## Cell capacitance from an offset budget

**Problem.** A DRAM die has $M=$ 10⁷ sense amplifiers, and its redundancy tolerates a mean of $f=$ 100 failing amplifiers. I count an amplifier as failing if it misreads at least one of the two data states. The supply is $V_{DD}=$ 1.1 V, and both bitlines are precharged to $V_{DD}/2$. For the model I assume a zero-mean Gaussian input offset of standard deviation $s=$ 10 mV and a bitline capacitance $C_b=$ 60 fF, cell excluded. The cell stores full levels, 0 or $V_{DD}$, and offset is the one error source. Which cell capacitance $C_s$ suffices, and what is the smallest that meets the budget?

**Solution.**

*Failure probability.* I let the amplifier decide "1" when $d+x>0$, where $d$ is the bitline voltage minus the reference voltage and $x$ is the offset. The two states give $d=\pm V_s$ with $V_s>0$. A stored 1 is misread for $x\le -V_s$, a stored 0 for $x>V_s$. These events are disjoint, so with $u=V_s/s$

$$p=2\int_u^\infty \frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz=\operatorname{erfc}\!\left(\frac{u}{\sqrt2}\right).$$

*Bound.* Substituting $z=u+t$,

$$p=e^{-u^2/2}\,\sqrt{\frac{2}{\pi}}\int_0^\infty e^{-t^2/2-ut}\,dt\le e^{-u^2/2},$$

because $e^{-ut}\le 1$ and the remaining Gaussian integral is $\sqrt{\pi/2}$. By linearity of expectation the mean number of failures is $Mp$. It is at most $f$ if $Me^{-u^2/2}=f$, which gives

$$V_s=s\sqrt{2\ln(M/f)}.$$

Here $u=$ 4.80, so $V_s=$ 4.80 × 10 mV = 48.0 mV.

*Charge sharing.* With the cell plate at a fixed potential $V_P$ and the cell at $V_c$, charge conservation gives the final bitline voltage $V_f$:

$$C_s(V_c-V_P)+C_b\frac{V_{DD}}{2}=C_s(V_f-V_P)+C_bV_f.$$

The plate potential cancels, leaving

$$V_f-\frac{V_{DD}}{2}=\frac{C_s}{C_s+C_b}\left(V_c-\frac{V_{DD}}{2}\right).$$

For $V_c=V_{DD}$ or 0 this is $\pm V_s$, with

$$V_s=\frac{V_{DD}}{2}\,\frac{C_s}{C_s+C_b}
\quad\Longrightarrow\quad
C_s=\frac{C_b}{V_{DD}/(2V_s)-1}.$$

A positive, finite $C_s$ requires $V_{DD}>2V_s$. Here $2V_s=$ 96.0 mV, below the supply, and $V_{DD}/(2V_s)=$ 11.46. Hence

$C_s=$ 60 fF / (11.46 − 1) = **5.74 fF**.

*Smallest capacitance.* The bound leaves slack: at this $C_s$ the mean is $M\operatorname{erfc}(u/\sqrt2)=$ 16.0 failures, below the 100 allowed. To use the whole budget I solve

$$M\operatorname{erfc}\!\left(\frac{u_{\min}}{\sqrt2}\right)=f$$

numerically and get $u_{\min}=$ 4.42, hence a signal of 44.2 mV. Since $C_s$ rises with $V_s$ for $2V_s<V_{DD}$, the smallest capacitance follows from this signal:

$C_{s,\min}=$ **5.24 fF**.

The cell capacitance $C_s$ is varied in the plot of the mean number of failures, exact and bounded, with $M=$ 10⁷, $V_{DD}=$ 1.1 V, $s=$ 10 mV and $C_b=$ 60 fF held fixed. Both curves fall steeply, and the exact one meets the budget at 5.24 fF, before the bound does at 5.74 fF.

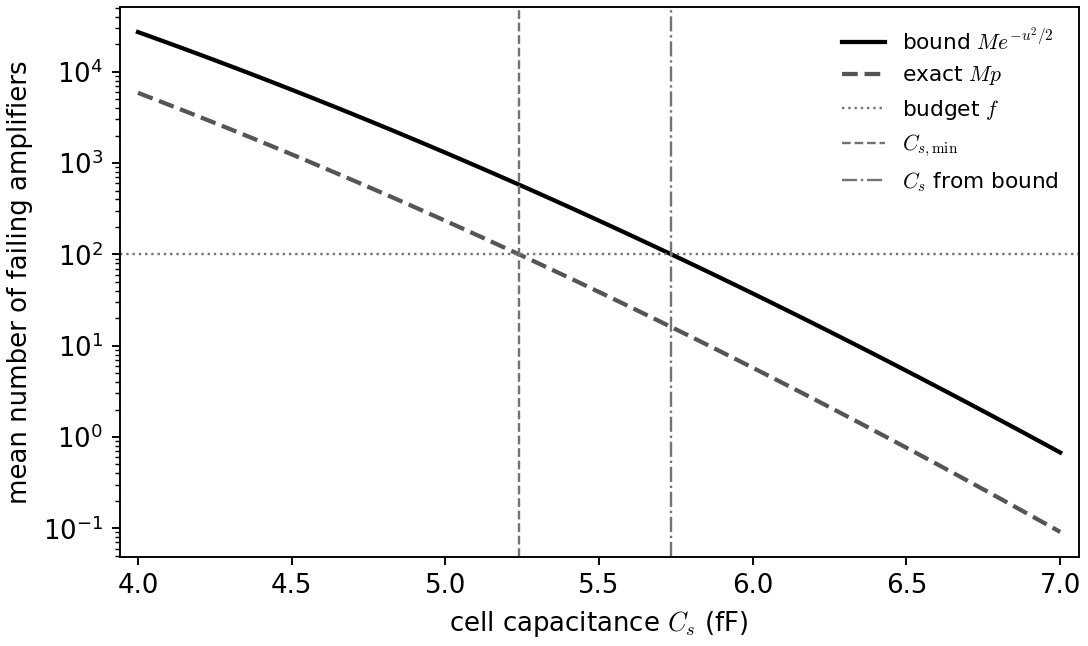

**Answer.** In this model 5.74 fF suffices by the closed formula, and 5.24 fF is the minimum for the stated mean-failure budget.